# How many atoms does a bottom-coverage simulation need?

**Student:** I'm simulating tantalum deposition into a cylindrical via of aspect ratio $\alpha$ = 3, and I want the bottom coverage to a relative error $e$ of 0.5 percent. Random errors shrink as $1/\sqrt N$. Why not send in $1/e^2$ atoms, which is 4.00 × 10⁴?

**Lecturer:** Because the factor in front of $1/\sqrt N$ matters, and here it isn't 1. Let's fix the terms first. The via has depth $H$ and diameter $D$, with $\alpha=H/D$. $N$ counts the atoms that pass through the opening, not those launched above the wafer. If $K$ of them land on the bottom, the estimate of bottom coverage is $K/N$.

**Student:** Coverage is a ratio of film thicknesses, though. You've written a ratio of atom counts.

**Lecturer:** The opening and the bottom have the same area. Assume that the flat field around the via receives the same flux per area as the opening, keeps every atom, and grows a film of the same density as the one on the bottom. Then the ratio of mean thicknesses is the ratio of counts. Its expected value is $p$, the probability that an entering atom reaches the bottom.

By "error" I mean one relative standard error: the root-mean-square deviation of $K/N$ from $p$, divided by $p$.

## Two atoms

**Student:** So where does the factor come from?

**Lecturer:** From a model with two atoms. One atom gives the spread of a single trial, but it can't show what averaging does. Two atoms are the smallest number that can. Each hits the bottom with probability $p$, independently of the other. For your via $p$ is 0.02633, which I'll derive in a moment. There are four outcomes:

| First atom | Second atom | Estimate $K/2$ | Probability | Value for your via |
|---|---|---|---|---|
| hit | hit | $1$ | $p^2$ | 6.93 × 10⁻⁴ |
| hit | miss | $1/2$ | $p(1-p)$ | 0.0256 |
| miss | hit | $1/2$ | $(1-p)p$ | 0.0256 |
| miss | miss | $0$ | $(1-p)^2$ | 0.948 |

The mean estimate is $p^2+p(1-p)=p$, so the estimate is unbiased. Its variance is

$$
p^2(1-p)^2+2p(1-p)\left(\tfrac12-p\right)^2+(1-p)^2p^2 .
$$

Take out the factor $p(1-p)$. What remains is

$$
2p(1-p)+2\left(\tfrac14-p+p^2\right)=\tfrac12 ,
$$

so the variance is $p(1-p)/2$. Take the root and divide by $p$:

$$
r_2=\sqrt{\frac{1-p}{2p}} .
$$

For your via that is 430 percent.

**Student:** That's a useless simulation. Why should two atoms tell me anything about a long run?

**Lecturer:** Because the variance of a long run contains nothing but single-atom and pair terms. Let $x_i$ be 1 for a hit and 0 for a miss, and let $d_i=x_i-p$. Then

$$
\left\langle\left(\frac1N\sum_i d_i\right)^2\right\rangle
=\frac{1}{N^2}\left[\sum_i\langle d_i^2\rangle+\sum_{i\ne j}\langle d_id_j\rangle\right].
$$

Each of the $N$ single terms is $p(1-p)^2+(1-p)p^2=p(1-p)$. Each pair term can be read from the table:

$$
\langle d_1d_2\rangle=p^2(1-p)^2-2p^2(1-p)^2+(1-p)^2p^2=0 .
$$

So the variance is $p(1-p)/N$, and the relative standard error is

$$
r_N=\sqrt{\frac{1-p}{Np}}=r_2\sqrt{\frac2N} .
$$

The two-atom result is the general statement with $N$ set to two, with no approximation.

**Student:** And if my atoms aren't independent? Suppose a careless program launches each atom twice with the same random numbers.

**Lecturer:** Then the pair term survives. Give the two atoms a correlation coefficient $\rho$, so that $\langle d_1d_2\rangle=\rho\,p(1-p)$. The two-atom variance becomes

$$
\frac{p(1-p)}{2}(1+\rho) .
$$

Your identical twins have $\rho=1$, and the variance is $p(1-p)$, the value for one atom. The second launch has gained you nothing. The $N$ in our formula therefore counts independent atoms.

## The probability of reaching the bottom

**Student:** You still owe me $p$. And where does tantalum come in?

**Lecturer:** Through an assumption: each tantalum atom sticks where it first lands, which is unit sticking. We also assume straight flight inside the via, a fixed via shape, and a cosine flux spread uniformly over the opening. With these premises $p$ depends on geometry alone. Neither atomic mass nor binding energy enters, so the answer is the model's, and it holds for any species that meets the same premises.

For a cosine flux, the fraction of entering atoms with polar angle between $\theta$ and $\theta+d\theta$ is

$$
2\sin\theta\cos\theta\,d\theta=d(\sin^2\theta) .
$$

Over the depth $H$ such an atom moves sideways by $H\tan\theta$. Measure this shift in diameters: $u=\alpha\tan\theta$.

**Student:** It could still hit the wall on the way down.

**Lecturer:** Not if its straight path ends inside the bottom disk. The cylinder is convex, so a line between a point of the opening and a point of the bottom stays inside. The fraction of entry points that succeed is therefore the overlap of a disk with a copy of itself shifted by $u$ diameters, divided by the disk's area. For $0\le u\le1$,

$$
f(u)=\frac2\pi\left[\arccos u-u\sqrt{1-u^2}\right],
$$

and $f=0$ for $u>1$. Since $\sin^2\theta=u^2/(\alpha^2+u^2)$, integrating over angle gives

$$
p=\int_0^1 f(u)\,\frac{d}{du}\!\left(\frac{u^2}{\alpha^2+u^2}\right)du .
$$

Integrate by parts. The boundary terms vanish, because $f(1)=0$ and $\sin^2\theta=0$ at $u=0$. With $f'(u)=-(4/\pi)\sqrt{1-u^2}$,

$$
p=\frac4\pi\int_0^1\sqrt{1-u^2}\left(1-\frac{\alpha^2}{\alpha^2+u^2}\right)du .
$$

The first part gives 1, as the quarter circle has area $\pi/4$. For the second, put $u=\sin\varphi$:

$$
\int_0^{\pi/2}\frac{\cos^2\varphi}{\alpha^2+\sin^2\varphi}\,d\varphi
=\int_0^{\pi/2}\left[\frac{1+\alpha^2}{\alpha^2+\sin^2\varphi}-1\right]d\varphi .
$$

With $t=\tan\varphi$,

$$
\int_0^{\pi/2}\frac{d\varphi}{\alpha^2+\sin^2\varphi}
=\int_0^\infty\frac{dt}{\alpha^2+(1+\alpha^2)t^2}
=\frac{\pi}{2\alpha\sqrt{1+\alpha^2}} .
$$

So the second integral is $\frac\pi2\left(\sqrt{1+\alpha^2}/\alpha-1\right)$, and

$$
p=1+2\alpha^2-2\alpha\sqrt{\alpha^2+1}=\left(\sqrt{\alpha^2+1}-\alpha\right)^2 .
$$

At $\alpha$ = 3 this is 0.02633, or 2.63 percent of the entering atoms.

## The particle number

**Student:** If the coverage is that small, can't I settle for an error of 0.5 percentage points? That must be cheaper.

**Lecturer:** It is, but it's a different demand. An absolute standard error $e$ needs $p(1-p)/e^2$ atoms, which is 1030. Measured against the coverage itself, that error is 19.0 percent. You asked for a relative error of 0.5 percent.

For that, set $r_N=e$:

$$
N=\frac{1-p}{p\,e^2} .
$$

Because $(\sqrt{\alpha^2+1}-\alpha)(\sqrt{\alpha^2+1}+\alpha)=1$, we have $1/p=(\sqrt{\alpha^2+1}+\alpha)^2$. Subtracting 1 gives

$$
N=\frac{2\alpha\left(\alpha+\sqrt{\alpha^2+1}\right)}{e^2} .
$$

For your via, $N$ is 1.479 × 10⁶ . The two-atom model gives the same number through $N/2=(r_2/e)^2$.

**Student:** My planning note says $4\alpha^2/e^2$. Is it wrong?

**Lecturer:** It's the deep-via limit. As $\alpha\to\infty$, $\sqrt{\alpha^2+1}/\alpha\to1$, so the ratio of our $N$ to $4\alpha^2/e^2$ tends to 1. For your via the note gives 1.440 × 10⁶.

**Student:** That's less than the full result. Can I tell how much less without working out both?

**Lecturer:** Yes. From $\sqrt p=\sqrt{\alpha^2+1}-\alpha$ and $1/\sqrt p=\sqrt{\alpha^2+1}+\alpha$,

$$
\frac1{\sqrt p}-\sqrt p=2\alpha .
$$

Square this:

$$
4\alpha^2=\frac{(1-p)^2}{p} .
$$

Divide by $e^2$, and the right side is $(1-p)N$. The note's number is therefore too small by the fraction $p$, the bottom coverage itself. Here the shortfall is 2.63 percent of the atoms. If you used the note's number, your error would be $e/\sqrt{1-p}$, which is 0.5067 percent.

**Student:** And my first guess, $1/e^2$? What did I confuse?

**Lecturer:** You treated entering atoms as if they were hits. The expected number of hits is $Np$, so

$$
r_N=\sqrt{\frac{1-p}{Np}}
$$

is the root of $1-p$ divided by the expected hits. To reach $e$ you need $(1-p)/e^2$ expected hits, which is 3.895 × 10⁴. Your guess supplies that many atoms and a few more at the opening, but the hits are what count.

Here are the choices for your via:

| Choice of $N$ | Atoms entering | Relative standard error, percent |
|---|---|---|
| two-atom model | 2 | 430.0 |
| first guess | 4.000 × 10⁴ | 3.040 |
| planning note | 1.440 × 10⁶ | 0.5067 |
| full result | 1.479 × 10⁶ | 0.5000 |

All these errors follow from the same $r_N$ with the same $p$.

**Student:** So if I later want half the error, I need 4 times the atoms, and the via's aspect ratio sets the starting price.

**Lecturer:** Yes: $N$ goes as $1/e^2$ at fixed $\alpha$, and in the deep limit it goes as $\alpha^2$ at fixed $e$.

The number of entering atoms $N$ is plotted here against the aspect ratio $\alpha$, with the relative standard error held at 0.5 percent. Your planning note falls well short of the full result in shallow vias and closes in on it as the via gets deeper. Your first guess doesn't change with $\alpha$, so it crosses the full result only once, at a via much shallower than yours.

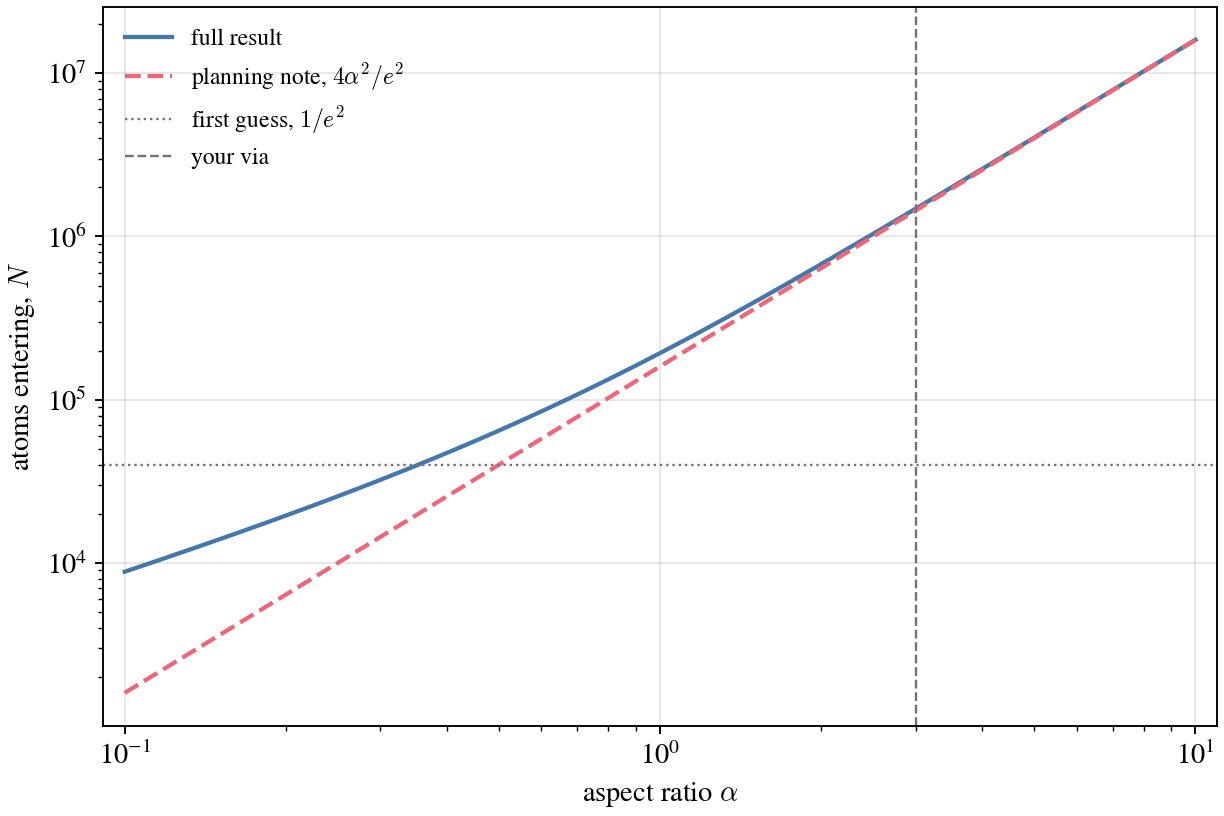

